Dear colleague,

Argon flowing outward through the narrow gap between the heat shield and the melt reduces the carbon monoxide mole fraction at the inner end of the gap by a factor that is exponential in the argon flow. At fixed molar flow and temperature the furnace pressure drops out of that factor. Below I derive both statements twice, first from a flux balance and then by counting molecular jumps, and I then list what each route assumes.

\section*{The channel and the result}

Argon enters the annular gap at the inner radius $r_1$, beside the crystal, and leaves at the outer radius $r_2$, where hot graphite supplies CO. The gap has height $h$. I unroll it into a straight channel of length $L$ and constant cross-section $A$,
\begin{equation}
L=r_2-r_1,\qquad A=\pi(r_1+r_2)h ,
\label{geom}
\end{equation}
where $A$ is the cross-section at the mean radius. The coordinate $z$ runs along the flow, from the melt end $z=0$ to the graphite end $z=L$. Velocities and fluxes are positive towards the graphite.

Let $x(z)$ be the mole fraction of CO, $p$ the pressure, $T$ the temperature and $c=p/(RT)$ the total molar concentration of the ideal gas. The argon molar flow is $Q$, in moles per unit time. The diffusion coefficient of CO in argon is $D$. When CO has no net flux, the molar-average velocity is
\begin{equation}
u=\frac{Q}{cA}.
\label{udef}
\end{equation}
The flow is plug flow: $u$ is the same at every point of a cross-section. If no CO is absorbed, at the melt end or along the channel, the screening factor $S$ is
\begin{equation}
S\equiv\frac{x(0)}{x(L)}=\exp\left(-\frac{uL}{D}\right)
=\exp\left(-\frac{QL}{A\,cD}\right).
\label{result}
\end{equation}
At fixed $T$ the product $cD$ does not depend on pressure, so at fixed $Q$ neither does $S$.

\section*{First derivation: flux balance}

Let $N_{\mathrm{CO}}$ and $N_{\mathrm{Ar}}$ be the molar fluxes per unit area, measured relative to the walls. Fick's law for a binary gas, with diffusion referred to the molar-average velocity, reads
\begin{equation}
N_{\mathrm{CO}}=x\,(N_{\mathrm{CO}}+N_{\mathrm{Ar}})-cD\,\frac{dx}{dz}.
\label{fick}
\end{equation}
The first term is CO carried along by the gas as a whole. The second is CO diffusing down its own gradient.

In the steady state the amount of CO between any two cross-sections is constant. With no reaction in the gas and no uptake along the channel, $N_{\mathrm{CO}}$ therefore has the same value at every $z$. At $z=0$ no CO is absorbed and none is released, so this value is zero:
\begin{equation}
N_{\mathrm{CO}}=0\qquad\mbox{for } 0\le z\le L .
\label{zero}
\end{equation}
The total flux is then the argon flux, $N_{\mathrm{Ar}}=Q/A=cu$, and Eq.~(\ref{fick}) becomes
\begin{equation}
cD\,\frac{dx}{dz}=cu\,x .
\label{ode}
\end{equation}
At each cross-section, diffusion towards the melt cancels convection towards the graphite. This balance did not require $x$ to be small, because the term $x(N_{\mathrm{CO}}+N_{\mathrm{Ar}})$ was kept in full.

Multiplying Eq.~(\ref{ode}) by $e^{-uz/D}/(cD)$ and collecting terms gives
\begin{equation}
\frac{d}{dz}\left(x\,e^{-uz/D}\right)=0 .
\end{equation}
The bracket has the same value at $z$ and at $L$, so
\begin{equation}
x(z)=x(L)\,\exp\left(-\frac{u(L-z)}{D}\right).
\label{profile}
\end{equation}
Setting $z=0$ gives the first form of Eq.~(\ref{result}). The mole fraction falls by a factor $e$ over each distance $D/u$ upstream from the graphite.

For the pressure, this route takes from gas kinetics that $D$ is inversely proportional to $p$ at fixed temperature. With a reference value $D_0$ at pressure $p_0$ and the same temperature,
\begin{equation}
D=D_0\,\frac{p_0}{p},\qquad
u=\frac{QRT}{pA},\qquad
\frac{uL}{D}=\frac{QRTL}{A\,p_0D_0}.
\label{pressure}
\end{equation}
The pressure has cancelled. Lowering it speeds up the argon and the diffusion in the same proportion.

The condition of fixed molar flow matters here. If you hold the velocity $u$ fixed instead, the exponent is $uLp/(p_0D_0)$, which is proportional to $p$. Keeping the velocity while raising the pressure requires a proportionally larger molar flow, and that larger flow gives the stronger screening.

\subsection*{The gap as a true annulus}

The same balance holds without unrolling the gap. At radius $r$ the cross-section is $2\pi rh$, so the argon flux is $Q/(2\pi rh)$. The CO flux is again zero, and
\begin{equation}
\frac{1}{x}\frac{dx}{dr}=\frac{Q}{2\pi rh\,cD}.
\end{equation}
Integration from $r_1$ to $r_2$ gives a power law,
\begin{equation}
\frac{x(r_1)}{x(r_2)}=\left(\frac{r_1}{r_2}\right)^{b},
\qquad b=\frac{Q}{2\pi h\,cD}.
\label{annulus}
\end{equation}
To compare it with the straight channel, put $y=(r_2-r_1)/(r_2+r_1)$. The annular exponent is $b\ln(r_2/r_1)=2b\,\mathrm{artanh}\,y$, while Eqs.~(\ref{geom}) and (\ref{result}) give $uL/D=2by$. Since
\begin{equation}
\mathrm{artanh}\,y=\int_0^y\frac{dt}{1-t^2}>y\qquad(0<y<1),
\end{equation}
the annulus screens more strongly than the straight channel with the mean cross-section. The unrolled formula therefore errs on the cautious side.

\section*{Second derivation: counting jumps}

This route uses neither Fick's law nor a differential equation. It follows individual CO molecules as they jump between slices of gas.

Divide the channel into slices of equal thickness $a$, numbered $j=0,1,\dots,M$, with centres at $z=ja$ and $Ma=L$. After each time interval $\tau$ a CO molecule jumps by one slice. It goes towards the graphite with probability $(1+s)/2$ and towards the melt with probability $(1-s)/2$, where $0<s<1$. The bias $s$ represents the argon wind. Successive jumps are independent, and so are different molecules.

In slice 0 a jump towards the melt is refused and the molecule stays where it is. This expresses the absence of absorption. The graphite keeps the mean number of CO molecules in slice $M$ constant.

Let $m_j$ be the steady mean number of CO molecules in slice $j$. Imagine a cut between slices $j$ and $j+1$. Molecules can enter or leave the region on the melt side through this cut alone, and the mean number in that region is constant. The mean numbers crossing in the two directions are therefore equal:
\begin{equation}
m_j\,\frac{1+s}{2}=m_{j+1}\,\frac{1-s}{2}.
\label{cut}
\end{equation}
The slices have equal volumes and the total concentration is uniform, so $m_j$ is proportional to the mole fraction. Multiplying the ratios $m_j/m_{j+1}$ for all $M$ cuts gives
\begin{equation}
S_M=\frac{m_0}{m_M}=\left(\frac{1-s}{1+s}\right)^{M}
=\exp\left(-2M\,\mathrm{artanh}\,s\right).
\label{walk}
\end{equation}
Each slice passes the same fraction of the mole fraction on to its upstream neighbour. That repeated fraction is the origin of the exponential.

Next I express $s$ and $M$ through drift and diffusion. Away from the ends, the mean displacement per jump is $sa$ and the mean square displacement is $a^2$, so the variance per jump is $a^2(1-s^2)$. Variances of independent jumps add. Matching the drift to $u$ and the growth of the variance to $2D$ per unit time gives
\begin{equation}
u=\frac{sa}{\tau},\qquad D=\frac{a^2(1-s^2)}{2\tau},\qquad
\frac{uL}{D}=\frac{2Ms}{1-s^2}.
\label{match}
\end{equation}
Substitution into Eq.~(\ref{walk}) yields
\begin{equation}
\ln S_M=-\frac{uL}{D}\,(1-s^2)\,\frac{\mathrm{artanh}\,s}{s}.
\label{finite}
\end{equation}
Now let the slices become thin at fixed $u$, $D$ and $L$. By Eq.~(\ref{match}), $s/(1-s^2)=ua/(2D)$, so $s$ tends to zero with $a$. Since $\mathrm{artanh}(s)/s$ tends to 1, the limit is $S=\exp(-uL/D)$, as before.

\subsection*{Pressure from the jumps}

The jump picture also yields the pressure dependence of $D$, which the first route took as given. Identify a jump with a free flight between collisions. Its length is inversely proportional to the number density $N_{\mathrm A}c$, and its speed $w$ is thermal:
\begin{equation}
a=\frac{1}{\sigma N_{\mathrm A}c},\qquad
w=\frac{a}{\tau}=\sqrt{\frac{k_{\mathrm B}T}{m}} .
\label{flight}
\end{equation}
Here $m$ is the mass of a CO molecule and $\sigma$ is an effective collision area that depends on temperature alone. For dilute CO the drift is the argon velocity $u=Q/(cA)$. The bias and the number of slices are then
\begin{equation}
s=\frac{u}{w}=\frac{Q}{cAw},\qquad
M=\frac{L}{a}=\sigma N_{\mathrm A}cL .
\end{equation}
At fixed $Q$ and $T$ the bias per jump is proportional to $1/p$, and the number of slices is proportional to $p$. Their product is independent of $p$:
\begin{equation}
2Ms=\frac{2\sigma N_{\mathrm A}QL}{Aw}.
\label{product}
\end{equation}
For slow flow, $s\to0$ at fixed $Ms$, Eq.~(\ref{walk}) becomes $S=\exp(-2Ms)$, which contains no pressure. In the same limit Eq.~(\ref{match}) gives $D=aw/2=w/(2\sigma N_{\mathrm A}c)$. Hence $cD$ depends on temperature alone, and $2Ms=QL/(A\,cD)$ is the exponent of Eq.~(\ref{result}).

At finite $s$ the exponent in this flight model is $2Ms$ times $\mathrm{artanh}(s)/s=1+s^2/3+\dots$. Pressure thus re-enters at second order in the ratio of argon speed to thermal speed.

\section*{Numbers for a model gap}

Take $r_1=$ 200 mm, $r_2=$ 250 mm and $h=$ 20 mm, with a gas temperature of 1700 K and an argon flow of 0.01 mol/s. For the diffusion coefficient I use an assumed value, $D_0=$ 4 cm$^2$/s at an assumed reference pressure of 100 kPa and the same gas temperature. The numbers below are therefore those of the model. The channel has $L=$ 50 mm and $A=$ 283 cm$^2$. For the jump count I take $m=$ 28 amu and choose $\sigma$ so that $aw/2$ equals $D_0p_0/p$.

\begin{center}
\begin{tabular}{lrr}
\hline
Pressure (kPa) & 2 & 10 \\
\hline
Argon velocity $u$ (m/s) & 2.50 & 0.500 \\
Diffusion coefficient $D$ (cm$^2$/s) & 200 & 40 \\
Decay length $D/u$ (mm) & 8.00 & 8.00 \\
Exponent $uL/D$ & 6.25 & 6.25 \\
Bias per jump $s$ (\%) & 0.352 & 0.0704 \\
Number of slices $M$ & 888 & 4441 \\
$S$ from Eq.~(\ref{result}) (\%) & 0.193 & 0.193 \\
$S_M$ from Eq.~(\ref{walk}) (\%) & 0.193 & 0.193 \\
\hline
\end{tabular}
\end{center}

The velocity and the diffusion coefficient both change with pressure, but the decay length and the screening factor do not. At the lower pressure the factor $\mathrm{artanh}(s)/s$ exceeds 1 by 4.1 parts per million. The true annulus, Eq.~(\ref{annulus}), gives 0.188 \%, slightly below the straight channel, as the inequality requires.

Two levers follow from Eq.~(\ref{result}). The exponent is proportional to $Q$, so a target factor $S_*$ needs the flow
\begin{equation}
Q_*=\frac{A\,cD}{L}\,\ln\frac{1}{S_*}.
\end{equation}
For $S_*=$ 1 \% this is 0.00737 mol/s in the model gap. The exponent is also inversely proportional to $h$, so halving the gap height at the same molar flow replaces $S$ by $S^2$.

\section*{What each route assumes}

Both routes assume a steady state, one-dimensional transport with plug flow, uniform temperature and pressure, an ideal gas of argon and CO, no reaction in the gas, and no uptake or release of CO at the melt end or along the channel. In your gap the melt forms the floor, so the last premise covers that floor as well.

The flux balance further assumes:
\begin{itemize}
\item Fick's law in the form of Eq.~(\ref{fick}), with a $D$ that does not depend on composition and with no thermal or pressure diffusion;
\item $D\propto1/p$ at fixed temperature, as an input.
\end{itemize}
It does not assume dilute CO.

The jump count further assumes:
\begin{itemize}
\item dilute CO, so that its molecules move independently and drift with the argon;
\item independent jumps of one length and one duration, with $a\ll L$ and $u\ll w$;
\item for the pressure statement, a flight length inversely proportional to density, and a thermal speed and collision area set by temperature.
\end{itemize}
It does not assume Fick's law, and it derives $D\propto1/p$.

\subsection*{If the melt does absorb CO}

The shared premise of no absorption can be relaxed at the melt end with the flux balance. Let the melt end take up CO at the rate $J=Kc\,x(0)$ per unit area, where $K$ is a transfer velocity, while the channel walls and floor stay inert. Then $N_{\mathrm{CO}}=-J$ at every $z$. Define $u$ now by the total molar flux, $cu=N_{\mathrm{CO}}+N_{\mathrm{Ar}}$, which is also constant along the channel. Equation~(\ref{fick}) becomes
\begin{equation}
-Kx(0)=u\,x-D\,\frac{dx}{dz},
\end{equation}
with the solution
\begin{equation}
x(z)=x(0)\left[\left(1+\frac{K}{u}\right)e^{uz/D}-\frac{K}{u}\right].
\end{equation}
Setting $z=L$ gives
\begin{equation}
\frac{x(0)}{x(L)}=\frac{1}{e^{uL/D}+(K/u)\left(e^{uL/D}-1\right)} .
\label{absorb}
\end{equation}
For $K=0$ this is Eq.~(\ref{result}). For $K>0$ it is smaller at the same $u$: absorption lowers the mole fraction at the melt end.

A low mole fraction there is then no proof of low carbon uptake. At fixed $u$ and $x(L)$, the uptake $J=Kc\,x(0)$ rises with $K$ towards the limit
\begin{equation}
J_{\max}=\frac{cu\,x(L)}{e^{uL/D}-1},
\end{equation}
which is reached when $x(0)\to0$. Without flow, $u\to0$, this limit is $cD\,x(L)/L$. The flow therefore reduces the largest possible uptake by the factor
\begin{equation}
\frac{uL/D}{e^{uL/D}-1}.
\end{equation}
For dilute CO in the model gap this factor is 1.21 \%, compared with 0.193 \% for the mole fraction at a melt end that absorbs nothing. For a strongly absorbing melt end, use the uptake factor; for an inert one, use $S$. At fixed molar flow and temperature both are independent of pressure, since both depend on $uL/D$ alone.

The uptake factor falls more slowly with the argon flow than the screening factor $S$, so the two curves draw apart as $Q$ grows. Both are plotted for dilute CO in the model gap, with the temperature held at 1700 K, the channel length at 50 mm, the gap height at 20 mm, and $r_1$, $r_2$ and $D_0p_0$ at their values above.

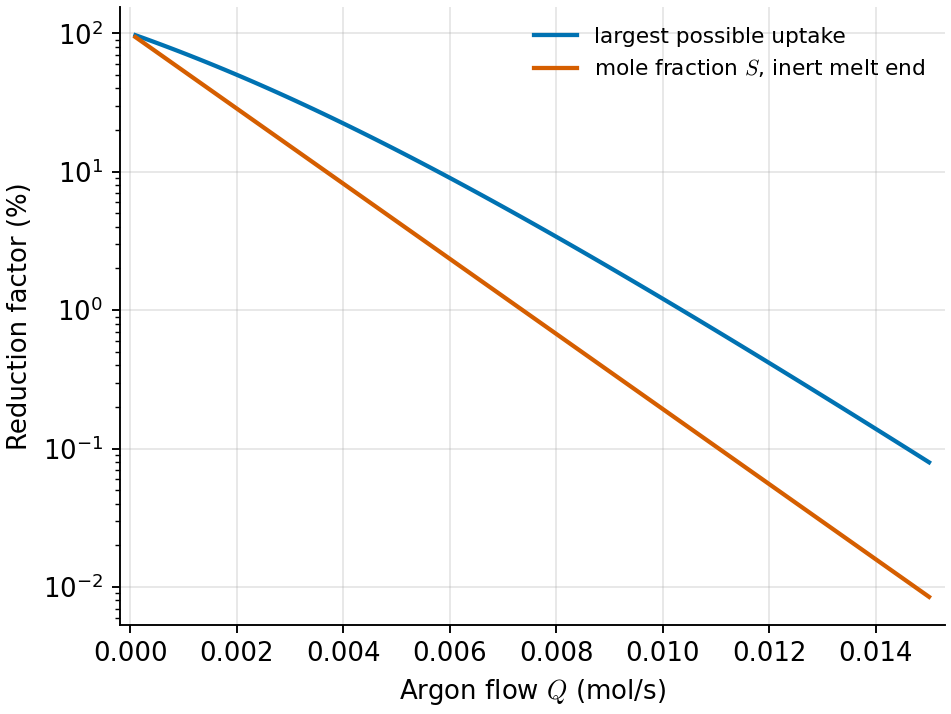

With best regards